\section*{Phosphorus snowploughing ahead of a growing Pd$_2$Si layer}

\paragraph{Problem.}
I take a silicon half-space doped uniformly with phosphorus at $C_0=1.0 \times 10^{19}\ \mathrm{cm^{-3}}$ and let palladium react with it at constant temperature for $t=1000\ \mathrm{s}$. Growth is diffusion-limited, so the Pd$_2$Si thickness obeys $w^2=Kt$. I assume four model parameters, and my results belong to this model:
\begin{itemize}
\item the growth constant $K=10\ \mathrm{nm^2/s}$;
\item the silicide thickness per unit depth of consumed silicon, $r=2$;
\item the phosphorus diffusivity in silicon, $D=0.1\ \mathrm{nm^2/s}$;
\item the ratio $k=0.05$ of the phosphorus concentration in fresh silicide to the concentration $C_i$ on the silicon side of the interface, both per unit volume.
\end{itemize}
The palladium is undoped and in excess, and new silicide forms at a planar interface with the silicon. Phosphorus moves in silicon by Fickian diffusion alone, is immobile in the silicide, and neither precipitates nor collects in the interface plane. I want $C_i$, the excess dose pushed ahead of the interface, and the width of the pile-up.

\paragraph{Solution.}
I measure $x$ from the original surface, at rest in the silicon lattice. The interface lies at
\begin{equation}
s=\frac{w}{r}=2L\sqrt{Dt},\qquad L=\frac{1}{2r}\sqrt{\frac{K}{D}} .
\end{equation}
For $x>s$ the concentration obeys $\partial_tC=D\,\partial_x^2C$, with $C=C_0$ initially and far away. Advancing by $ds$, the interface sweeps up $C_i\,ds$ atoms per unit area, and the new silicide buries $kC_i\,r\,ds$. The remainder diffuses into the silicon:
\begin{equation}
-D\,\partial_xC\big|_{x=s}=(1-m)\,C_i\,\frac{ds}{dt},\qquad m=kr .
\end{equation}
I try $C=f(\eta)$ with $\eta=x/(2\sqrt{Dt})$. The interface stays at $\eta=L$, and since $ds/dt=L\sqrt{D/t}$, time drops out:
\begin{equation}
f''+2\eta f'=0,\qquad -f'(L)=2L(1-m)f(L),\qquad f(\infty)=C_0 .
\end{equation}
Thus $C_i=f(L)$ is constant. Integrating twice and applying both conditions, I get
\begin{equation}\label{eq:profile}
f=C_0+A\,\mathrm{erfc}\,\eta,\qquad A=(1-m)\sqrt{\pi}\,L\,e^{L^2}C_i .
\end{equation}
Setting $\eta=L$ gives $C_i-C_0=A\,\mathrm{erfc}\,L$, so
\begin{equation}\label{eq:ci}
C_i=\frac{C_0}{1-(1-m)F(L)},\qquad F(L)=\sqrt{\pi}\,L\,e^{L^2}\,\mathrm{erfc}\,L .
\end{equation}
Writing $F=2L\int_0^\infty e^{-v^2-2Lv}\,dv$ and bounding $e^{-v^2}$ by one shows that $0<F<1$. For $0<m<1$, therefore, $C_0<C_i<C_0/m$.

The excess dose follows from \eqref{eq:profile}:
\begin{equation}\label{eq:dose}
\begin{aligned}
Q&=\int_s^\infty (C-C_0)\,dx
=2\sqrt{Dt}\,A\left[\frac{e^{-L^2}}{\sqrt{\pi}}-L\,\mathrm{erfc}\,L\right]\\
&=(C_0-mC_i)\,s .
\end{aligned}
\end{equation}
This is the phosphorus of the consumed layer, $C_0s$, minus the buried amount, $kC_iw$, so the dopant is conserved. I define the pile-up width as $\ell=Q/(C_i-C_0)$.

\paragraph{Numbers.}
The silicide reaches $w=\sqrt{Kt}=100\ \mathrm{nm}$ and consumes $s=50\ \mathrm{nm}$ of silicon, while $\sqrt{Dt}=10\ \mathrm{nm}$. Hence $L=2.50$, $F=0.9341$ and $m=0.10$. Equation \eqref{eq:ci} gives
\begin{equation}
C_i=6.28\,C_0=6.28 \times 10^{19}\ \mathrm{cm^{-3}},
\end{equation}
below the ceiling $C_0/m=1.0 \times 10^{20}\ \mathrm{cm^{-3}}$. The silicide holds a uniform $kC_i=3.14 \times 10^{18}\ \mathrm{cm^{-3}}$. From \eqref{eq:dose},
\begin{equation}
\begin{aligned}
Q&=\left(3.72 \times 10^{18}\ \mathrm{cm^{-3}}\right)\left(5.00 \times 10^{-6}\ \mathrm{cm}\right)=1.86 \times 10^{13}\ \mathrm{cm^{-2}},\\
\ell&=3.53\ \mathrm{nm}.
\end{aligned}
\end{equation}
I find that 37.2\,\% of the phosphorus from the consumed layer is pushed ahead. Both $Q$ and $\ell$ grow as $\sqrt{t}$, so annealing four times as long doubles them and leaves $C_i$ unchanged.

The enrichment $C_i/C_0$ levels off at $1/m$ once the interface outruns diffusion, as I show by plotting \eqref{eq:ci} against $L$ for four fixed values of $m$; only for $m=0$, where the silicide buries nothing, does it keep rising. At small $L$ the phosphorus diffuses away from the interface, and all curves approach one. My case, $L=2.50$ and $m=0.10$, lies between these regimes, at 63\,\% of its ceiling.

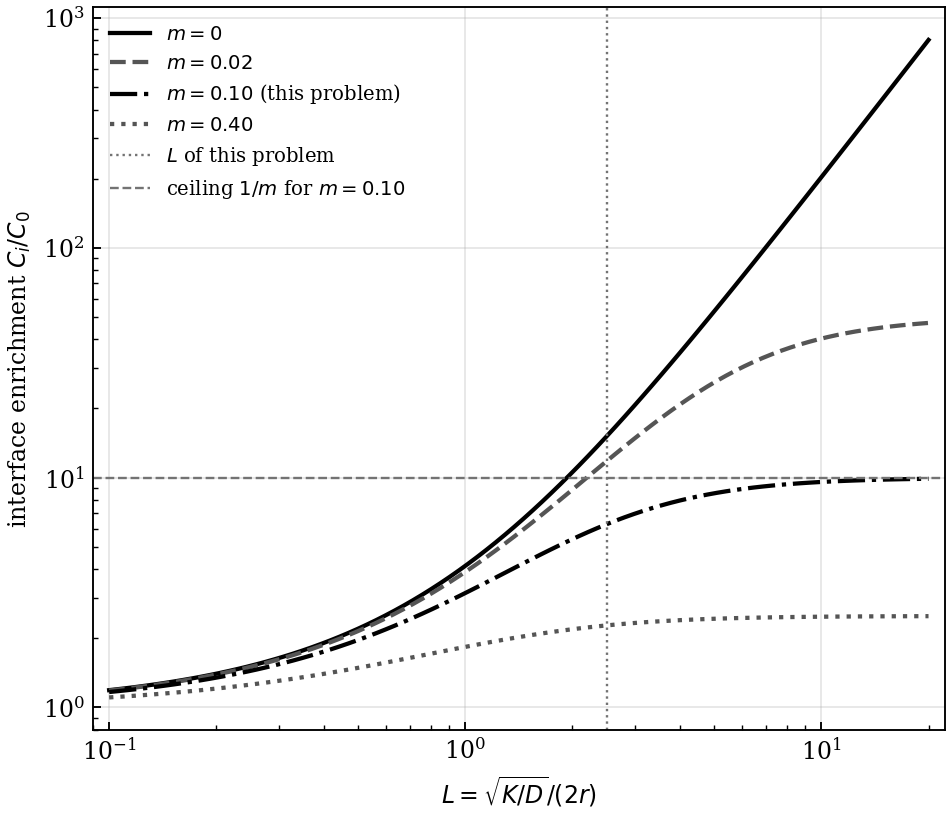

